# Electron density of sample X

Hi Nilufar,

For the density of sample X, enter $n = 3.9\times10^{11}\ \mathrm{cm^{-2}}$. It follows from where the Fermi level drops, so you don't need the electron velocity first. The curves are a model calculation for massless Dirac electrons, as in graphene, at fixed density and zero temperature, with no level broadening or Zeeman splitting.

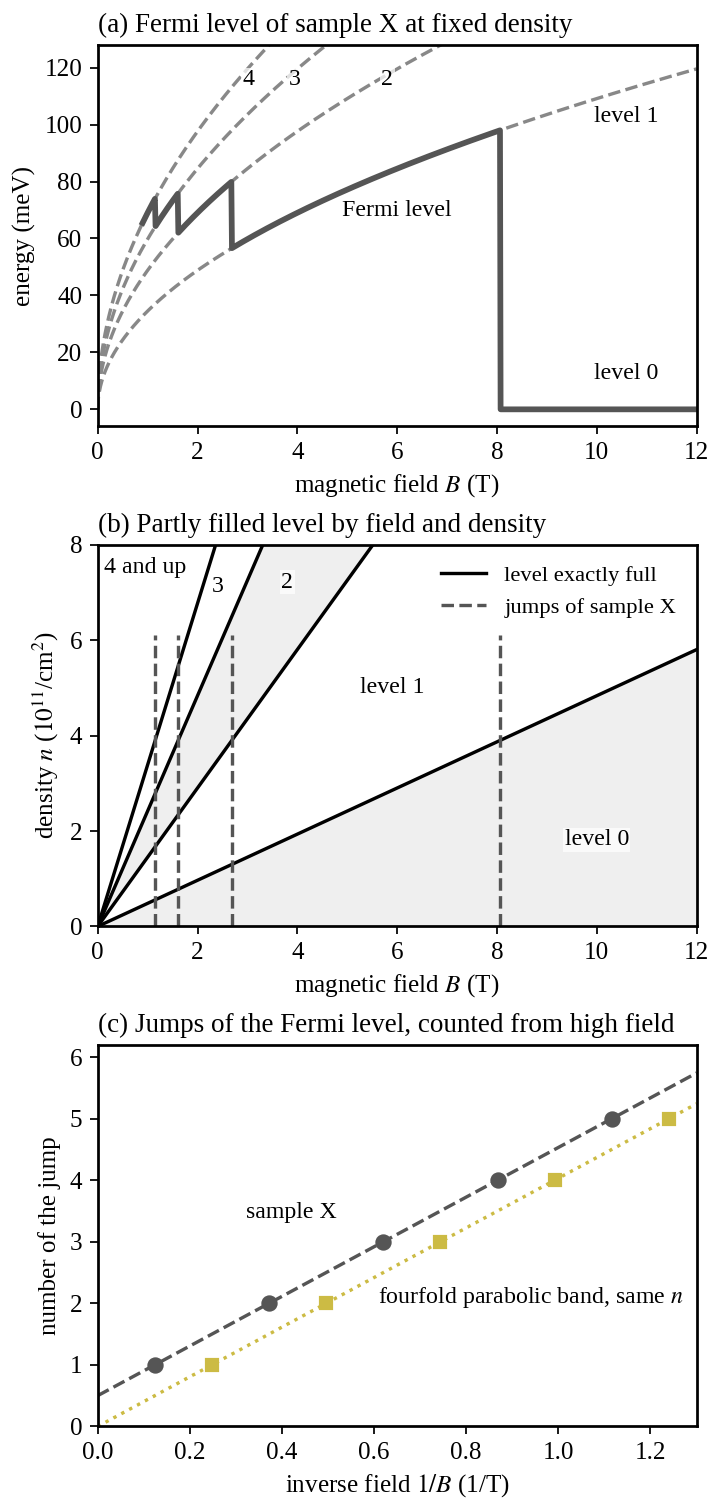

Start with the big drop near 8 T in panel (a). There, one level has just become exactly full. Each level offers $0.242\times10^{11}$ states per cm² and tesla, times four for spin and valley. If the full level held all four shares, $n$ would be about $7.8\times10^{11}\ \mathrm{cm^{-2}}$, and the next drop would come at half the field, near 4 T. Check where it really comes: the ratio of the two fields is the odd-number ratio you get if level 0 gives the electrons only two shares and level 1 gives four.

The spacing in panel (c) gives the density without that assumption about level 0. The five dark points run from about 0.12 to 1.12 T⁻¹, so one step is 0.25 T⁻¹ and

$$n = \frac{4\times0.242\times10^{11}}{0.25}\ \mathrm{cm^{-2}} \approx 3.9\times10^{11}\ \mathrm{cm^{-2}}.$$

Now follow the dark dashed line back to the left axis. Its height there is the fraction of a normal level's capacity that level 0 lacks. The yellow line has the same slope, hence the same density, but nothing is missing from its lowest level.

For a last check, use panel (b): each vertical dashed line should meet its own "exactly full" line at the same height, the first from the right on the border of level 0, the next on the border between 1 and 2, and so on.

If you later change the velocity in the model, panel (a) stretches vertically, but the drops stay at the same fields. The factor of four does matter: with twofold levels, the same spacing would mean half the density.

Best,
Tomasi

Timing: a run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
